# Capacitance of an Al–vacuum–Cu stack near zero field

## Problem

Two thick planar electrodes, Al on the left and Cu on the right, face each other across vacuum. Each is modelled as jellium: electrons in a uniform positive background that ends at a sharp edge. The Al edge lies at $x=0$ and the Cu edge at $x=d$.

| Quantity | Value | Origin |
|---|---|---|
| Gap between background edges, $d$ | 2 nm | given |
| Work function of Al(100), $\Phi_1$ | 4.31 eV | compiled value, Tran 2019 |
| Work function of Cu(100), $\Phi_2$ | 4.73 eV | compiled value, Patra 2017 |
| Centroid of induced charge at Al, $x_1$ | 0.08 nm | assumed |
| Centroid of induced charge at Cu, $x_2$ | 0.06 nm | assumed |
| Bias step about zero field, $\delta V$ | ±0.05 V | given |

**Conventions.** Each $x_i$ is measured from that electrode's own background edge and is positive towards the vacuum. The bias $V$ is the voltage of Al relative to Cu, $\sigma$ is the charge per area on Al, and $e>0$. The field $E$ is positive from Al to Cu.

**Premises.** The electron densities do not overlap, and no exchange or correlation acts across the gap. The interiors stay neutral and field-free, and the outer faces carry no induced charge. The induced charge decays into each metal fast enough for its centroid to exist and for $x$ times its field to vanish deep inside.

Find:

1. the bias $V_0$ at which the gap field vanishes;
2. the differential capacitance per area, $C=d\sigma/dV$, at $V_0$;
3. the charge and gap field at $V_0\pm\delta V$, to first order in $\delta V$.

## Solution

### 1. Zero-field bias

Without a gap field, both surfaces share one vacuum level $E_\text{vac}$. The Fermi levels are then $E_\text{vac}-\Phi_1$ and $E_\text{vac}-\Phi_2$. A voltmeter reads the difference in Fermi level divided by $-e$:

$$V_0=-\frac{(E_\text{vac}-\Phi_1)-(E_\text{vac}-\Phi_2)}{e}=\frac{\Phi_1-\Phi_2}{e}.$$

Hence $V_0$ = (4.31 eV − 4.73 eV)/$e$ = −0.420 V. Al must be biased negative relative to Cu.

### 2. Capacitance

**Induced charge.** Moving the bias away from $V_0$ puts $\sigma$ on Al and $-\sigma$ on Cu. Since the densities do not overlap, each electrode sees the other as the source of a uniform field. To first order in $\sigma$, the induced charge density is therefore

$$\delta\rho(x)=\sigma\,[\,g_1(x)-g_2(d-x)\,],\qquad \int g_i(u)\,du=1,\qquad \int u\,g_i(u)\,du=x_i .$$

The profile $g_i$ belongs to electrode $i$ at zero field and does not depend on $d$.

**Voltage and potential.** Deep inside each metal the electron density is fixed by neutrality, so the Fermi level keeps its distance from the local electrostatic energy. The change in bias thus equals the change in electrostatic potential difference between the two interiors:

$$V-V_0=\int_{-\infty}^{\infty}\delta E\,dx ,$$

where $\delta E(x)$ is the change in field from its value at $V_0$. In the gap, where the field vanishes at $V_0$, $\delta E=E$.

**First moment.** Gauss's law gives $d(\delta E)/dx=\delta\rho/\varepsilon_0$. Integrating by parts, with $x\,\delta E\to0$ at both ends,

$$V-V_0=-\frac1{\varepsilon_0}\int_{-\infty}^{\infty}x\,\delta\rho\,dx .$$

The Al charge has its centroid at $x=x_1$, and the Cu charge at $x=d-x_2$. Therefore

$$V-V_0=\frac{\sigma}{\varepsilon_0}\,[(d-x_2)-x_1],\qquad \boxed{C=\left.\frac{d\sigma}{dV}\right|_{V_0}=\frac{\varepsilon_0}{d-x_1-x_2}}$$

The planes at the two centroids are the image planes. Terms of order $\sigma^2$ in the induced density do not affect this derivative at $\sigma=0$.

**Numbers.** The effective gap is

$d-x_1-x_2$ = 2 nm − 0.08 nm − 0.06 nm = 1.86 nm,

so, with $\varepsilon_0$ = 8.854 × 10⁻¹² F/m,

$C$ = (8.854 × 10⁻¹² F/m)/(1.86 × 10⁻⁹ m) = 0.00476 F/m².

Using the background edges instead would give $\varepsilon_0/d$ = 0.00443 F/m². The image-plane result is 7.53 % larger for the assumed centroids.

The plot below shows both capacitances against the gap $d$, with the centroids held at $x_1$ = 0.08 nm and $x_2$ = 0.06 nm. The image-plane result lies above the background-edge estimate throughout, and the two separate further as the gap narrows.

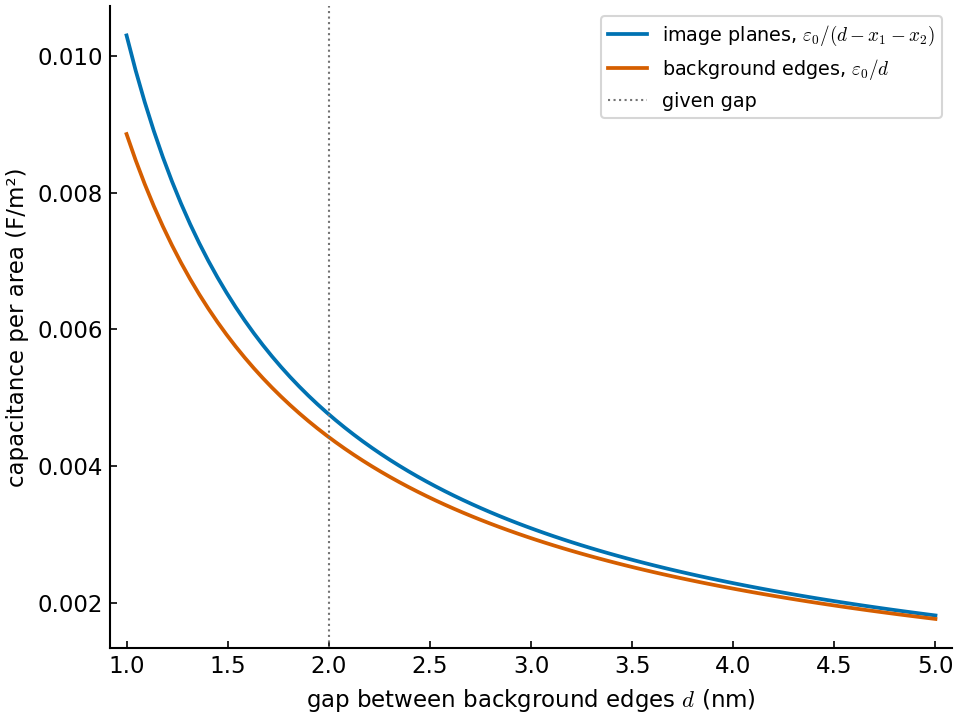

### 3. Charge and field

To first order, $\sigma=C(V-V_0)$ and the gap field is $E=\sigma/\varepsilon_0$.

| Bias $V$ (V) | $\sigma$ on Al (C/m²) | $E$ (V/nm) |
|---|---|---|
| −0.370 | 2.38 × 10⁻⁴ | 0.0269 |
| −0.420 | 0 | 0 |
| −0.470 | −2.38 × 10⁻⁴ | −0.0269 |

## Check with an explicit profile

Take $g_i(u)=k_i e^{k_i(u-s_i)}$ for $u<s_i$ and zero beyond, with $k_i>0$ and $s_1+s_2<d$. Its centroid is $x_i=s_i-1/k_i$.

The change in field $\delta E$ is $\sigma/\varepsilon_0$ between the two charge fronts and decays exponentially behind each. Integrating it directly gives

$$V-V_0=\frac{\sigma}{\varepsilon_0}\left[\frac1{k_1}+(d-s_1-s_2)+\frac1{k_2}\right]=\frac{\sigma}{\varepsilon_0}(d-x_1-x_2),$$

in agreement with the boxed formula. For $s_i=0$ both centroids lie inside the metals, and the effective gap becomes $d+1/k_1+1/k_2$. Inward centroids thus lower the capacitance, while outward centroids raise it.